# The Golden–Thompson bound for a Schrödinger operator, derived twice

**How to work.** At each *Predict*, cover the lines below it, write down your answer, then read on.

## Statement and conventions

On $L^2(\mathbb R^d)$ let $T=-\hbar^2\Delta/2m$, and let $V$ be real, continuous and bounded below. By Kato's theorem $T+V$ is essentially self-adjoint on $C_c^\infty(\mathbb R^d)$; $H$ denotes its closure. Put $\beta=1/k_BT_{\rm abs}$, with $T_{\rm abs}$ the absolute temperature. The operator $e^{-sT}$ has the kernel

$$K_s(x-y)=\Big(\frac{m}{2\pi\hbar^2 s}\Big)^{d/2}e^{-m|x-y|^2/2\hbar^2 s},\qquad K_\beta(0)=\Big(\frac{2\pi m k_BT_{\rm abs}}{h^2}\Big)^{d/2}.$$

**Result.** If $\int e^{-\beta V}dx<\infty$, then

$$\operatorname{Tr}e^{-\beta H}\le \operatorname{Tr}\big[e^{-\beta V/2}e^{-\beta T}e^{-\beta V/2}\big]=K_\beta(0)\int e^{-\beta V(x)}dx\equiv C .$$

Hence $e^{-\beta H}$ is trace class and $H$ has purely discrete spectrum.

The equality comes first. The bracket is $A^*A$ with $A=e^{-\beta T/2}e^{-\beta V/2}$, so its trace is the squared Hilbert–Schmidt norm of $A$:

$$\iint K_{\beta/2}(x-y)^2e^{-\beta V(y)}dx\,dy=K_\beta(0)\int e^{-\beta V(y)}dy,$$

because $\int K_{\beta/2}(z)^2dz=K_\beta(0)$.

Adding a constant $c$ to $V$ multiplies every member of the result by $e^{-\beta c}$. From here on take $V\ge0$.

## Route 1: time slices and the arithmetic–geometric mean

Let $F(s)=e^{-sV/2}e^{-sT}e^{-sV/2}$. This is a positive contraction with $F(0)=1$. For $\psi\in C_c^\infty$,

$$\frac{F(s)\psi-\psi}{s}=e^{-sV/2}e^{-sT}\frac{e^{-sV/2}-1}{s}\psi+e^{-sV/2}\frac{e^{-sT}-1}{s}\psi+\frac{e^{-sV/2}-1}{s}\psi .$$

**Predict:** what is the limit as $s\to0$?

The three terms tend to $-\tfrac12V\psi$, $-T\psi$ and $-\tfrac12V\psi$, with sum $-H\psi$. Since $C_c^\infty$ is a core, Chernoff's theorem gives $F(\beta/n)^n\to e^{-\beta H}$ strongly.

For even $n$, the trace of $F(\beta/n)^n$ is the squared Hilbert–Schmidt norm of $F(\beta/n)^{n/2}$. With $x_{n+1}=x_1$,

$$\operatorname{Tr}F(\beta/n)^n=\int dx_1\cdots dx_n\prod_{j=1}^nK_{\beta/n}(x_j-x_{j+1})\,\prod_{j=1}^ne^{-\beta V(x_j)/n}.$$

**Predict:** which elementary inequality separates the last product into terms with one $x_j$ each?

The last product is the geometric mean of the numbers $e^{-\beta V(x_j)}$, so

$$\prod_{j=1}^ne^{-\beta V(x_j)/n}\le\frac1n\sum_{j=1}^ne^{-\beta V(x_j)} .$$

The kernels are positive, so the inequality survives multiplication and integration. In the $j$-th term, integrate over all points except $x_j$. The semigroup rule $\int K_s(x-y)K_t(y-z)dy=K_{s+t}(x-z)$ closes the loop to $K_\beta(0)$. Each of the $n$ terms therefore gives $C/n$, and

$$\operatorname{Tr}F(\beta/n)^n\le C\quad\text{for every even }n.$$

**Predict:** strong convergence does not by itself carry traces to their limit. What rescues the bound?

Positivity does. For an orthonormal basis $\{\varphi_i\}$ and finite $N$,

$$\sum_{i\le N}\langle\varphi_i,e^{-\beta H}\varphi_i\rangle=\lim_{n\to\infty}\sum_{i\le N}\langle\varphi_i,F(\beta/n)^n\varphi_i\rangle\le C .$$

Now let $N\to\infty$: $\operatorname{Tr}e^{-\beta H}\le C$. A positive trace-class operator is compact, and $e^{-\beta H}$ is injective. Its spectrum apart from 0 thus consists of eigenvalues $e^{-\beta E_j}$ of finite multiplicity that accumulate at 0. So $E_j\to\infty$, and the spectrum of $H$ is discrete. $\square$

## Route 2: many copies of a matrix, then a growing box

This route uses no product formula.

### Step A: the inequality for matrices

Let $A,B$ be Hermitian $D\times D$ matrices. The claim is $\operatorname{Tr}e^{A+B}\le\operatorname{Tr}e^Ae^B$.

Take $\ell$ tensor copies. Let $A_\ell$ be the sum of $A$ acting on each copy in turn, and define $B_\ell$ likewise. Then

$$\operatorname{Tr}e^{A_\ell+B_\ell}=(\operatorname{Tr}e^{A+B})^\ell,\qquad \operatorname{Tr}e^{A_\ell}e^{B_\ell}=(\operatorname{Tr}e^Ae^B)^\ell .$$

An eigenvalue of $A_\ell$ is fixed by how often each eigenvalue of $A$ occurs. The number $\nu$ of distinct ones therefore obeys $\nu\le(\ell+1)^D$.

Let $\Pi_1,\dots,\Pi_\nu$ be the eigenprojections of $A_\ell$, let $\mathcal P(Z)=\sum_k\Pi_kZ\Pi_k$, and let $U=\sum_ke^{2\pi ik/\nu}\Pi_k$. Then

$$\mathcal P(Z)=\frac1\nu\sum_{j=0}^{\nu-1}U^jZU^{-j}.$$

**Predict:** for $Z\ge0$, what does keeping the $j=0$ term alone give?

It gives $Z\le\nu\,\mathcal P(Z)$. Apply this to $Z=e^{B_\ell}$. The logarithm is operator monotone (Löwner), so $B_\ell\le\ln\nu+\ln\mathcal P(e^{B_\ell})$. By min–max, $X\le Y$ implies $\operatorname{Tr}e^X\le\operatorname{Tr}e^Y$. Since $\mathcal P(e^{B_\ell})$ commutes with $A_\ell$,

$$\operatorname{Tr}e^{A_\ell+B_\ell}\le\nu\operatorname{Tr}\big[e^{A_\ell}\mathcal P(e^{B_\ell})\big]=\nu\operatorname{Tr}e^{A_\ell}e^{B_\ell}.$$

Take the $\ell$-th root and let $\ell\to\infty$. As $\nu^{1/\ell}\to1$, the claim follows.

### Step B: plane waves in a box

Let $Q$ be a cube of side $L$ centred at the origin, with periodic plane waves $u_k=L^{-d/2}e^{ik\cdot x}$ and $\varepsilon_k=\hbar^2k^2/2m$. Let $P_\Lambda$ project on the waves with $|k|\le\Lambda$, and let $T_\Lambda,V_\Lambda$ be the compressions of $T,V$ to its range. Step A gives

$$\operatorname{Tr}e^{-\beta(T_\Lambda+V_\Lambda)}\le\sum_{|k|\le\Lambda}e^{-\beta\varepsilon_k}\langle u_k,e^{-\beta V_\Lambda}u_k\rangle .$$

On $Q$ the potential is bounded, so $e^{-\beta V_\Lambda}\to e^{-\beta V}$ strongly as $\Lambda\to\infty$. Each matrix element is at most 1, and $\sum_ke^{-\beta\varepsilon_k}$ converges. By dominated convergence the right side tends to

$$\Big(L^{-d}\sum_ke^{-\beta\varepsilon_k}\Big)\int_Qe^{-\beta V}dx .$$

**Predict:** what does the bracket become as $L\to\infty$?

It is a Riemann sum with cell volume $(2\pi/L)^d$, and its limit is $(2\pi)^{-d}\int e^{-\beta\hbar^2k^2/2m}dk=K_\beta(0)$. The whole expression tends to $C$.

### Step C: back to $H$

Let $M\subset C_c^\infty$ have finite dimension, and let $H_M$ be the compression of $H$ to $M$. For large $L$ all functions in $M$ are supported inside $Q$. Their Fourier series converge together with their kinetic energies, so the compression of $T_\Lambda+V_\Lambda$ to $P_\Lambda M$ tends to $H_M$. By min–max, compression does not lower the ordered eigenvalues. Letting $\Lambda\to\infty$ and then $L\to\infty$,

$$\operatorname{Tr}_Me^{-\beta H_M}\le C\quad\text{for every such }M.$$

Suppose the spectral subspace of $H$ below $E$ has dimension at least $N$. Since $C_c^\infty$ is a core, there is an $N$-dimensional $M$ with all eigenvalues of $H_M$ below $E$, so $N<Ce^{\beta E}$. Below each $E$ there are thus finitely many eigenvalues, counted with multiplicity, and the spectrum is discrete. Approximating the $N$ lowest eigenvectors from the core gives $\sum_{j\le N}e^{-\beta E_j}\le C$. Let $N\to\infty$. $\square$

## What each route assumes

| | Route 1 | Route 2 |
|---|---|---|
| Shared premises | $V$ real, continuous, bounded below; $\int e^{-\beta V}dx<\infty$ | the same |
| Role of $C_c^\infty$ | operator core, for Chernoff's theorem | trial functions that approximate energies |
| Property of $T$ | positive kernel with the semigroup rule | plane-wave eigenfunctions with summable $e^{-\beta\varepsilon_k}$ |
| Source of the inequality | arithmetic–geometric mean | operator monotonicity of the logarithm |
| Passage to the limit | strong convergence of positive operators | min–max and dominated convergence |

## Check the constant

Take $d=1$, $V=\tfrac12m\omega^2x^2$ and $u=\beta\hbar\omega$. Then $C=1/u$, while the levels $\hbar\omega(n+\tfrac12)$ give $\operatorname{Tr}e^{-\beta H}=1/(2\sinh(u/2))$.

**Predict:** could a factor smaller than 1 be placed before $C$ for all potentials?

No. The ratio of trace to bound is $(u/2)/\sinh(u/2)$, which tends to 1 as $u\to0$.

$u=\beta\hbar\omega$ is varied in the plot, which shows the oscillator's trace and the bound $C$ on logarithmic axes. The two curves merge at small $u$, while at large $u$ the trace falls ever further below the bound.

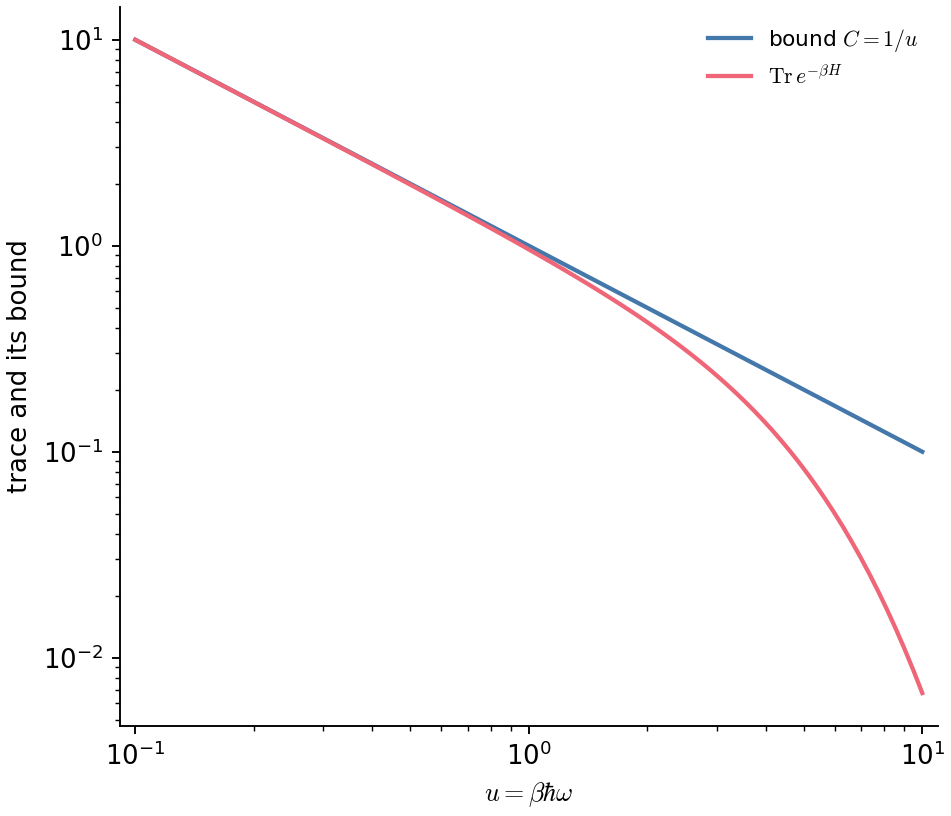

## A double well for the inversion mode of NH₃

Model the inversion by one coordinate $x$ with constant effective mass and

$$V(x)=V_b\big[(x/a)^2-1\big]^2 .$$

The assumed parameters are $m=$ 2.5 amu, $a=$ 0.4 Å and $V_b=$ 250 meV; the temperature is 300 K. The quartic growth makes $\int e^{-\beta V}dx$ finite for every $\beta>0$, so this model has discrete levels and a trace-class Gibbs operator at every positive temperature.

With $q=x/a$, $v(q)=(q^2-1)^2$, $b=\beta V_b=$ 9.67 and $\gamma=\hbar^2/(2ma^2V_b)=$ 0.0209, the operator is $H/V_b=-\gamma\,d^2/dq^2+v(q)$. On a grid $q_i$ of spacing $\eta$, sinc functions give the matrix

$$\frac{H_{ij}}{V_b}=\frac{\gamma}{\eta^2}\Big[\frac{\pi^2}{3}\delta_{ij}+(1-\delta_{ij})\frac{2(-1)^{i-j}}{(i-j)^2}\Big]+v(q_i)\delta_{ij}.$$

The grid covers $|q|\le$ 2.4 with $\eta=$ 0.08. The two-slice trace of Route 1 is

$$\operatorname{Tr}F(\beta/2)^2=\frac1{2\pi b\gamma}\iint e^{-(q-r)^2/b\gamma-b[v(q)+v(r)]/2}\,dq\,dr .$$

**Predict:** order this trace, the sum of $e^{-\beta E_j}$ and the bound $C$.

| Quantity | Value |
|---|---|
| $\sum e^{-\beta E_j}$, eight lowest levels | 0.138 |
| Two-slice trace | 0.220 |
| Classical bound $C$ | 0.366 |

The values increase down the table. The eight-level sum is 0.376 of the classical bound.